\section*{How much carbon monoxide is consumed in the Mond equilibrium at constant total pressure?}

\subsection*{Question}

A nickel film is purged with pure carbon monoxide at a total pressure of 10 mbar and a temperature of 350 K. The reaction is
\begin{equation}
\mathrm{Ni(s)} + 4\,\mathrm{CO(g)} \rightleftharpoons \mathrm{Ni(CO)_4(g)} .
\label{reaction}
\end{equation}
I want the fraction $x$ of the CO that has been consumed when equilibrium is reached. If I set the partial pressures to $P(1-x)$ for CO and $Px/4$ for the carbonyl, I get $KP^3=(x/4)/(1-x)^4$. These two pressures add up to $P(1-3x/4)$, though, and not to $P$. What is the relation when the total pressure stays at $P$, does it fix $x$ uniquely, and what does it give for my purge?

\subsection*{Answer}

At constant total pressure the relation is
\begin{equation}
K P^3=\frac{x}{4}\,\frac{\left(1-\frac{3x}{4}\right)^3}{(1-x)^4},
\qquad 0<x<1 ,
\label{result}
\end{equation}
and it has one solution $x$ for each positive value of $KP^3$. The factor missing from your attempt comes from the loss of gas molecules: four are consumed for each one formed, so the gas must contract to keep its pressure. The derivation below minimises the Gibbs energy, which gives the equilibrium condition and its uniqueness together.

\subsubsection*{1. Premises and conventions}

\begin{enumerate}
\item A portion of gas, initially $n_0$ moles of pure CO, is in contact with solid nickel. Gas and solid together exchange no matter with their surroundings.
\item The temperature $T$ and the total pressure $P$ are uniform and constant. The volume of the gas adjusts itself, and no work other than expansion work is done.
\item Reaction (\ref{reaction}) is the one reaction that takes place. The initial amount $N$ of nickel exceeds $n_0/4$, so that solid remains at every $x$.
\item Both gases are ideal.
\item The nickel is pure and unstrained. Its surface energy and the pressure dependence of its chemical potential are set to zero, so its chemical potential is the standard value $\mu^\circ_{\mathrm{Ni}}(T)$.
\end{enumerate}

The index A denotes CO and the index B denotes $\mathrm{Ni(CO)_4}$. With the standard pressure $p^\circ$, premise 4 gives the chemical potentials per mole
\begin{equation}
\mu_i=\mu_i^\circ(T)+RT\ln\frac{p_i}{p^\circ},\qquad i=\mathrm{A},\mathrm{B}.
\label{mu}
\end{equation}
The standard Gibbs energy of the reaction as written in (\ref{reaction}), per mole of carbonyl formed, is
\begin{equation}
\Delta G^\circ=\mu^\circ_{\mathrm{B}}-\mu^\circ_{\mathrm{Ni}}-4\mu^\circ_{\mathrm{A}} .
\label{dG}
\end{equation}
The equilibrium constant carries the unit pressure$^{-3}$ and is defined by
\begin{equation}
K=\frac{1}{(p^\circ)^3}\exp\!\left(-\frac{\Delta G^\circ}{RT}\right).
\label{K}
\end{equation}

\subsubsection*{2. Amounts and partial pressures}

When the fraction $x$ of the CO has been consumed, $n_0x$ moles of CO have disappeared. By the stoichiometry, a quarter of that amount of carbonyl has formed, and the same quarter of nickel has left the solid:
\begin{equation}
n_{\mathrm{A}}=n_0(1-x),\qquad
n_{\mathrm{B}}=\frac{n_0x}{4},\qquad
n_{\mathrm{Ni}}=N-\frac{n_0x}{4}.
\label{amounts}
\end{equation}
The total amount of gas is
\begin{equation}
n_{\mathrm{A}}+n_{\mathrm{B}}=n_0\,r,\qquad r=1-\frac{3x}{4}.
\label{r}
\end{equation}
In an ideal mixture each partial pressure is the mole fraction times the total pressure, hence
\begin{equation}
p_{\mathrm{A}}=P\,\frac{1-x}{r},\qquad
p_{\mathrm{B}}=P\,\frac{x/4}{r}.
\label{partial}
\end{equation}
Their sum is $P$, because $(1-x)+x/4=r$. The denominators $r$ are what your attempt lacks.

\subsubsection*{3. The Gibbs energy as a function of conversion}

The Gibbs energy of gas and solid together is
\begin{equation}
G=n_{\mathrm{A}}\mu_{\mathrm{A}}+n_{\mathrm{B}}\mu_{\mathrm{B}}+n_{\mathrm{Ni}}\mu^\circ_{\mathrm{Ni}} .
\end{equation}
Subtract the constant $n_0\mu^\circ_{\mathrm{A}}+N\mu^\circ_{\mathrm{Ni}}$ and divide by $n_0RT$. The standard potentials that remain are $-x\mu^\circ_{\mathrm{A}}+(x/4)\mu^\circ_{\mathrm{B}}-(x/4)\mu^\circ_{\mathrm{Ni}}$, which is $(x/4)\Delta G^\circ$ by (\ref{dG}). The reduced Gibbs energy is therefore
\begin{equation}
g(x)=(1-x)\ln\frac{p_{\mathrm{A}}}{p^\circ}
+\frac{x}{4}\ln\frac{p_{\mathrm{B}}}{p^\circ}
+\frac{x}{4}\,\frac{\Delta G^\circ}{RT}.
\end{equation}
Insert (\ref{partial}). The two logarithms contribute $r\ln(P/p^\circ)$ in total, and
\begin{equation}
r\ln\frac{P}{p^\circ}=\ln\frac{P}{p^\circ}-\frac{x}{4}\ln\left(\frac{P}{p^\circ}\right)^3 .
\end{equation}
By (\ref{K}), $\Delta G^\circ/(RT)=-\ln\left[K(p^\circ)^3\right]$. The standard pressure then cancels from all terms that depend on $x$. With the dimensionless number
\begin{equation}
\kappa=KP^3
\end{equation}
the result is
\begin{equation}
g(x)=\ln\frac{P}{p^\circ}+(1-x)\ln\frac{1-x}{r}+\frac{x}{4}\ln\frac{x/4}{r}-\frac{x}{4}\ln\kappa .
\label{g}
\end{equation}

\subsubsection*{4. The equilibrium condition}

At constant $T$ and $P$, equilibrium is the minimum of $G$, and so of $g$. To differentiate (\ref{g}), collect the terms with $\ln r$. Since $(1-x)+x/4=r$, they combine to $-r\ln r$. The derivatives of the separate pieces are
\begin{equation}
\frac{d}{dx}\left[(1-x)\ln(1-x)\right]=-\ln(1-x)-1,
\end{equation}
\begin{equation}
\frac{d}{dx}\left[\frac{x}{4}\ln\frac{x}{4}\right]=\frac14\ln\frac{x}{4}+\frac14,
\qquad
\frac{d}{dx}\left[-r\ln r\right]=\frac34\ln r+\frac34 .
\end{equation}
The constants $-1+\frac14+\frac34$ cancel. What remains is
\begin{equation}
g'(x)=\frac14\ln\frac{x}{4}+\frac34\ln r-\ln(1-x)-\frac14\ln\kappa
=\frac14\ln\frac{f(x)}{\kappa},
\label{gprime}
\end{equation}
with
\begin{equation}
f(x)=\frac{x}{4}\,\frac{\left(1-\frac{3x}{4}\right)^3}{(1-x)^4}.
\label{f}
\end{equation}
The derivative vanishes when $f(x)=\kappa$, which is equation (\ref{result}).

The same condition in terms of partial pressures follows from (\ref{partial}):
\begin{equation}
\frac{p_{\mathrm{B}}}{p_{\mathrm{A}}^4}
=\frac{P(x/4)}{r}\,\frac{r^4}{P^4(1-x)^4}
=\frac{f(x)}{P^3}.
\label{massaction}
\end{equation}
Setting $f=KP^3$ turns this into the law of mass action, $p_{\mathrm{B}}=Kp_{\mathrm{A}}^4$. One power of $r$ comes from the carbonyl and four from the CO, which leaves the third power in the numerator.

\subsubsection*{5. One solution, and it is a minimum}

The logarithmic derivative of (\ref{f}) is
\begin{equation}
\frac{f'(x)}{f(x)}=\frac1x-\frac{9}{4-3x}+\frac{4}{1-x}.
\end{equation}
The last two terms combine to $(7-3x)/[(1-x)(4-3x)]$. Over the common denominator $x(1-x)(4-3x)$ the numerator becomes
\begin{equation}
(1-x)(4-3x)+x(7-3x)=4-7x+3x^2+7x-3x^2=4 .
\end{equation}
Hence
\begin{equation}
\frac{f'(x)}{f(x)}=\frac{4}{x(1-x)(4-3x)}>0\qquad (0<x<1).
\label{logder}
\end{equation}
The function $f$ is continuous, starts at $0$ for $x=0$, grows without bound as $x\to1$, and increases throughout. It therefore takes each positive value $\kappa$ once. By (\ref{gprime}) and (\ref{logder}),
\begin{equation}
g''(x)=\frac{1}{x(1-x)(4-3x)}>0,
\end{equation}
so $g$ is convex and the stationary point is its one minimum.

Equation (\ref{logder}) also gives the response to pressure. At constant temperature $K$ is constant, so $d\ln f=3\,d\ln P$ along the equilibrium curve, and
\begin{equation}
\frac{d\ln x}{d\ln P}=\frac34(1-x)(4-3x).
\label{exponent}
\end{equation}
The right-hand side is positive: raising the total pressure raises the conversion.

\subsubsection*{6. Your formula belongs to a fixed volume}

Suppose the gas is sealed at the initial pressure $P_0$ in a vessel of fixed gas volume at constant temperature. The partial pressures are then proportional to the amounts, $p_{\mathrm{A}}=P_0(1-x)$ and $p_{\mathrm{B}}=P_0x/4$. Equality of chemical potentials, $\mu_{\mathrm{B}}=\mu^\circ_{\mathrm{Ni}}+4\mu_{\mathrm{A}}$, again gives $p_{\mathrm{B}}=Kp_{\mathrm{A}}^4$, and so
\begin{equation}
KP_0^3=\frac{x/4}{(1-x)^4}\qquad\mbox{(fixed volume)}.
\label{fixedV}
\end{equation}
This is your expression, with $P_0$ as the initial pressure. The final pressure in the vessel is $P_0(1-3x/4)$. Multiplying (\ref{fixedV}) by $(1-3x/4)^3$ turns its left-hand side into $K$ times the cube of that final pressure and returns (\ref{result}). The two formulas describe the same equilibrium and refer to different pressures.

For equal values of $P$ and $P_0$, constant pressure gives the larger conversion. The right-hand side of (\ref{fixedV}) exceeds $f(x)$ at each $x$ between 0 and 1, so the increasing function $f$ reaches the given value at a larger $x$.

Constant total pressure is compared with fixed volume in the figure, which shows the equilibrium conversion $x$ against the dimensionless pressure, $K^{1/3}P$ or $K^{1/3}P_0$, at constant temperature. The two curves nearly coincide at low pressure, where little CO is consumed. They separate most at intermediate pressures and approach each other again as both conversions tend to 1.

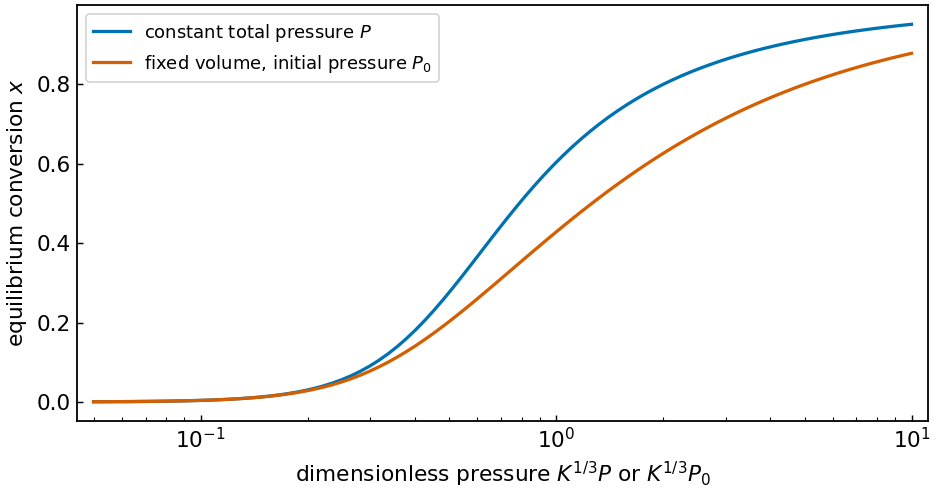

\subsubsection*{7. Explicit forms}

Equation (\ref{result}) can be solved for the pressure at once. With the pressure scale $P_*=K^{-1/3}$,
\begin{equation}
\frac{P}{P_*}=\left(\frac{x}{4}\right)^{1/3}\frac{1-\frac{3x}{4}}{(1-x)^{4/3}} .
\label{Pofx}
\end{equation}
At half conversion $f(1/2)=125/256$, and the pressure required is
\begin{equation}
P_{1/2}=\frac{5}{4\cdot4^{1/3}}\,P_* .
\label{half}
\end{equation}

For small $x$, expand the factors of (\ref{f}) to first order, $(1-3x/4)^3=1-9x/4+\dots$ and $(1-x)^{-4}=1+4x+\dots$:
\begin{equation}
\kappa=\frac{x}{4}\left(1+\frac{7x}{4}+\dots\right),
\qquad
x=4\kappa-28\kappa^2+\dots
\label{small}
\end{equation}
The second series follows by inserting $x=4\kappa+a\kappa^2$ into the first. The terms in $\kappa^2$ must cancel, so $a/4+7=0$ and $a=-28$.

The leading term is also an upper bound. For $0<x<1$,
\begin{equation}
\left(1-\frac{3x}{4}\right)^3>(1-x)^3>(1-x)^4 ,
\end{equation}
so $f(x)>x/4$, and at equilibrium
\begin{equation}
x<4KP^3 .
\label{bound}
\end{equation}

At the other end, $f(x)(1-x)^4\to\frac14\left(\frac14\right)^3=\frac{1}{256}$ as $x\to1$. For large $\kappa$ the unconsumed fraction therefore approaches
\begin{equation}
1-x\simeq\frac{1}{4\kappa^{1/4}} .
\end{equation}

\subsubsection*{8. What the equilibrium value means for a purge}

Follow one portion of the flowing gas from the inlet, where $x=0$. Let it meet the premises of section 1: constant $T$ and $P$ along its path, nickel in excess, and no mixing with neighbouring portions. Its Gibbs energy, taken together with that of the nickel it touches, cannot increase. By section 5, $g$ falls from $x=0$ to the equilibrium value and rises beyond it. The conversion changes continuously, so going past the equilibrium value would require $g$ to increase. The solution of (\ref{result}) is thus an upper bound on the conversion of the portion, reached when the contact lasts long enough for equilibrium. The nickel carried away is $x/4$ moles per mole of CO fed.

\subsubsection*{9. Numbers for the purge}

The temperature enters through $K$. For a model nickel film I take an assumed standard reaction Gibbs energy $\Delta G^\circ=-16$ kJ/mol at 350 K, with $p^\circ=100$ kPa. The figures below are results of this model. Equation (\ref{K}) gives
\begin{equation}
K(p^\circ)^3=\exp\!\left(-\frac{\Delta G^\circ}{RT}\right)=244,
\end{equation}
and the pressure scale is $P_*=16.0$ kPa. By (\ref{half}), half of the CO would be consumed at a total pressure of 12.6 kPa.

The purge runs at $P=1000$ Pa, so $P/P_*=0.0625$. The numerical solution of (\ref{result}) is
\begin{equation}
x=0.0975\ \mbox{percent}.
\end{equation}
The bound (\ref{bound}) lies above this by 0.171 percent of $x$, so here $x\approx4KP^3$ serves for a hand calculation.

The partial pressure of the carbonyl follows from (\ref{partial}) as 0.244 Pa. Each mole of CO fed can carry away at most 244 micromoles of nickel. The local exponent (\ref{exponent}) is 2.995, close to the cubic law $x\propto P^3$ that the leading term of (\ref{small}) implies.

The dependence on the assumed Gibbs energy follows from (\ref{logder}) and (\ref{K}) at fixed $T$ and $P$:
\begin{equation}
\frac{d\ln x}{d\Delta G^\circ}=-\frac{(1-x)(4-3x)}{4RT}.
\end{equation}
At the solution, $\ln x$ falls at a rate of 0.343 per kJ/mol of increase in $\Delta G^\circ$. For the assumed value, the equilibrium conversion of your purge gas is 0.0975 percent.